## The rule and its hidden assumption

A diffusion couple has $c$ components. Consider a region of it in which $f$ phases coexist in local equilibrium, at fixed temperature $T$ and pressure $P$. Each phase $\alpha$ obeys the Gibbs–Duhem relation

$$\sum_{i=1}^{c}\nu_i^{\alpha}\,d\mu_i=0 ,\qquad \alpha=1,\dots,f ,$$

where $\nu_i^{\alpha}$ is the amount of component $i$ in a chosen quantity of the phase and $\mu_i$ is its chemical potential per atom. If the $f$ composition vectors are linearly independent, $c-f$ chemical potentials can vary independently.

Let diffusion be driven by chemical potential gradients alone, with fluxes $J_i=-\sum_j L_{ij}\,d\mu_j/dz$. A region that passes atoms from one face to the other then needs at least one varying potential, so

$$f\le c-1 .$$

Under these premises a binary couple grows single-phase layers, and a ternary couple grows layers of at most two phases.

The assumption examined here is that the interfaces between the phases are flat. It enters through the zero on the right of the Gibbs–Duhem relation: every phase is taken at the same fixed pressure, with no contribution from interface energy. A small, curved particle changes that right-hand side.

## A three-phase layer in a Ni/GaAs contact

Take a model contact between Ni and GaAs, with $c=3$. Its reaction layer contains three compounds, NiGa, NiAs and GaAs, which are assumed to coexist and to have fixed 1:1 compositions. With flat interfaces and free energies $G$ per formula unit,

$$\begin{aligned}
\mu_{\rm Ni}+\mu_{\rm Ga}&=G_{\rm NiGa},\\
\mu_{\rm Ni}+\mu_{\rm As}&=G_{\rm NiAs},\\
\mu_{\rm Ga}+\mu_{\rm As}&=G_{\rm GaAs}.
\end{aligned}$$

The determinant of the coefficients is $-2$. The three potentials therefore have one solution, $\mu_i^{0}$, which is the same at every depth. All gradients vanish, and so do all fluxes. This is the case $f=c$ that the rule forbids.

## Dropping the flat interfaces

Now let NiAs form spheres of radius $r$ inside the NiGa, while NiGa and GaAs still meet at flat walls. The interface energy $\gamma$ per area is isotropic and independent of $r$, the volume $\Omega$ per NiAs formula unit is fixed, and strain energy is left out of the model.

A sphere of $n$ formula units has $4\pi r^3/3=n\Omega$ and the free energy $nG_{\rm NiAs}+4\pi r^2\gamma$. Since $dr/dn=\Omega/(4\pi r^2)$, adding one formula unit costs

$$G_{\rm NiAs}+8\pi r\gamma\,\frac{dr}{dn}=G_{\rm NiAs}+\frac{2\gamma\Omega}{r}.$$

The NiGa displaced by the growing sphere can be exchanged with the surroundings at no cost, because its own equilibrium relation holds. The second relation thus becomes

$$\mu_{\rm Ni}+\mu_{\rm As}=G_{\rm NiAs}+\frac{2\gamma\Omega}{r},$$

and the other two are unchanged. For the shifts $\delta\mu_i=\mu_i-\mu_i^{0}$ this means

$$\delta\mu_{\rm Ni}+\delta\mu_{\rm Ga}=0,\qquad
\delta\mu_{\rm Ni}+\delta\mu_{\rm As}=\frac{2\gamma\Omega}{r},\qquad
\delta\mu_{\rm Ga}+\delta\mu_{\rm As}=0 .$$

The first and third relations give $\delta\mu_{\rm As}=\delta\mu_{\rm Ni}=-\delta\mu_{\rm Ga}$. The second then fixes the size:

$$\delta\mu_{\rm Ni}=\delta\mu_{\rm As}=t,\qquad \delta\mu_{\rm Ga}=-t,\qquad t=\frac{\gamma\Omega}{r}.$$

If the radius varies with depth, the potentials vary too. The radius has become an additional variable, and it supplies the degree of freedom that the flat-interface count denies.

Let $z$ run from the GaAs-side face ($z=0$, radius $r_2$) to the Ni-side face ($z=w$, radius $r_1<r_2$). The difference in the Ni potential across the layer is

$$\Delta\mu_{\rm cap}=\gamma\Omega\left(\frac{1}{r_1}-\frac{1}{r_2}\right).$$

For constant $L_{ij}$, take the steady state in which the fluxes do not depend on $z$ and $t$ is linear in depth. Then $1/r$ is linear as well:

$$\frac1{r(z)}=\frac1{r_2}+\left(\frac1{r_1}-\frac1{r_2}\right)\frac{z}{w}.$$

With a diagonal $L$ and positive diagonal elements, Ni and As move towards the GaAs side, and Ga moves towards the Ni side.

## How large is the correction?

The temperature is 700 K. The assumed model parameters are $\gamma=$ 0.5 J/m², $\Omega=$ 0.03 nm³, $r_1=$ 5 nm and $r_2=$ 20 nm. The radii at the two faces are prescribed, and the steady profile gives the value at mid-depth.

| Position | Radius (nm) | Shift of the Ni potential (meV) |
|---|---:|---:|
| GaAs-side face | 20 | 4.68 |
| Mid-depth | 8 | 11.7 |
| Ni-side face | 5 | 18.7 |

The difference across the layer is $\Delta\mu_{\rm cap}=$ 14.0 meV, or 0.233 $k_{\rm B}T$.

For comparison, take a layer that the rule permits: NiGa and GaAs with flat interfaces and no NiAs. Its two equilibrium relations leave the same direction of variation, $(\delta\mu_{\rm Ni},\delta\mu_{\rm Ga},\delta\mu_{\rm As})=(t,-t,t)$. Forming bulk NiAs from atoms at these potentials changes the free energy by $-2t$ per formula unit, so the layer has no drive to form bulk NiAs for $t\le0$. Let $t$ rise from $-S$ at the GaAs-side face to zero at the Ni-side face, with an assumed span $S=$ 0.2 eV.

Give both layers the same thickness and the same constant transport coefficients $L_{ij}$. Because their potentials vary in the same direction, the flux ratio is the same for each component with a nonzero flux:

$$\frac{J_{\rm cap}}{J_{\rm two\text{-}phase}}=\frac{\Delta\mu_{\rm cap}}{S}.$$

Its value is 7.02 %. In this model, the forbidden three-phase layer carries less than a tenth of the flux of the permitted two-phase layer.

The formula also gives a size criterion. Let the spheres at the GaAs-side face become very large, so that $1/r_2\to0$. The flux ratio then equals a chosen fraction $\eta$ when

$$r_1=\frac{\gamma\Omega}{\eta S}.$$

For $\eta=$ 1 %, this radius is 46.8 nm. Larger spheres at the Ni-side face give a smaller ratio.

The flux ratio $J_{\rm cap}/J_{\rm two\text{-}phase}$ is plotted against the Ni-side radius $r_1$ on logarithmic axes, with $\gamma=$ 0.5 J/m², $\Omega=$ 0.03 nm³ and $S=$ 0.2 eV held fixed. In the limit $1/r_2\to0$ it falls to 1 % at $r_1=$ 46.8 nm. With $r_2=4r_1$, the proportion of the radii in the table, the ratio is lower at every $r_1$ and reaches the same fraction at a smaller radius.

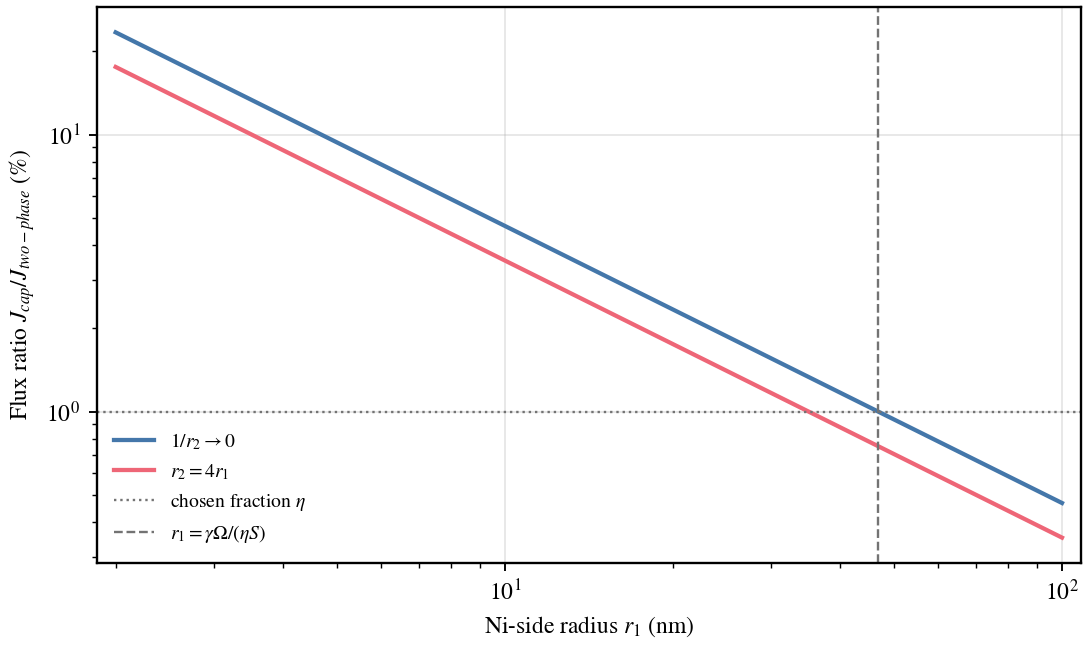

## Why the radii must be prescribed

The equilibrium of each sphere can be tested by holding the surrounding potentials fixed at some $t>0$. Relative to the same atoms in the surroundings, a sphere of radius $r$ has the free energy

$$\Phi(r)=-\frac{4\pi r^3}{3\Omega}\,2t+4\pi r^2\gamma .$$

Its derivative vanishes at $r=\gamma\Omega/t$, the radius found above. The second derivative there is

$$\Phi''=-8\pi\gamma<0 .$$

The equilibrium is therefore a maximum of $\Phi$. A slightly larger sphere lowers its free energy by growing, and a slightly smaller one by shrinking. The steady profile is a balance of fluxes at prescribed radii, and each sphere in it is unstable against a change in size at fixed surrounding potentials.

Coarsening also weakens the drive. If both face radii increase by a factor $\lambda$, $\Delta\mu_{\rm cap}$ falls by the same factor. As the radii tend to infinity, the potential difference tends to zero and the limit $f\le c-1$ returns.

For a layer of this model, the check has two steps. First count the phases under the flat-interface rule. If the count gives $f=c$, compare $\gamma\Omega(1/r_1-1/r_2)$ with the potential span of the permitted two-phase layer. That comparison gives the relative flux under the stated premises of equal thickness and equal transport coefficients.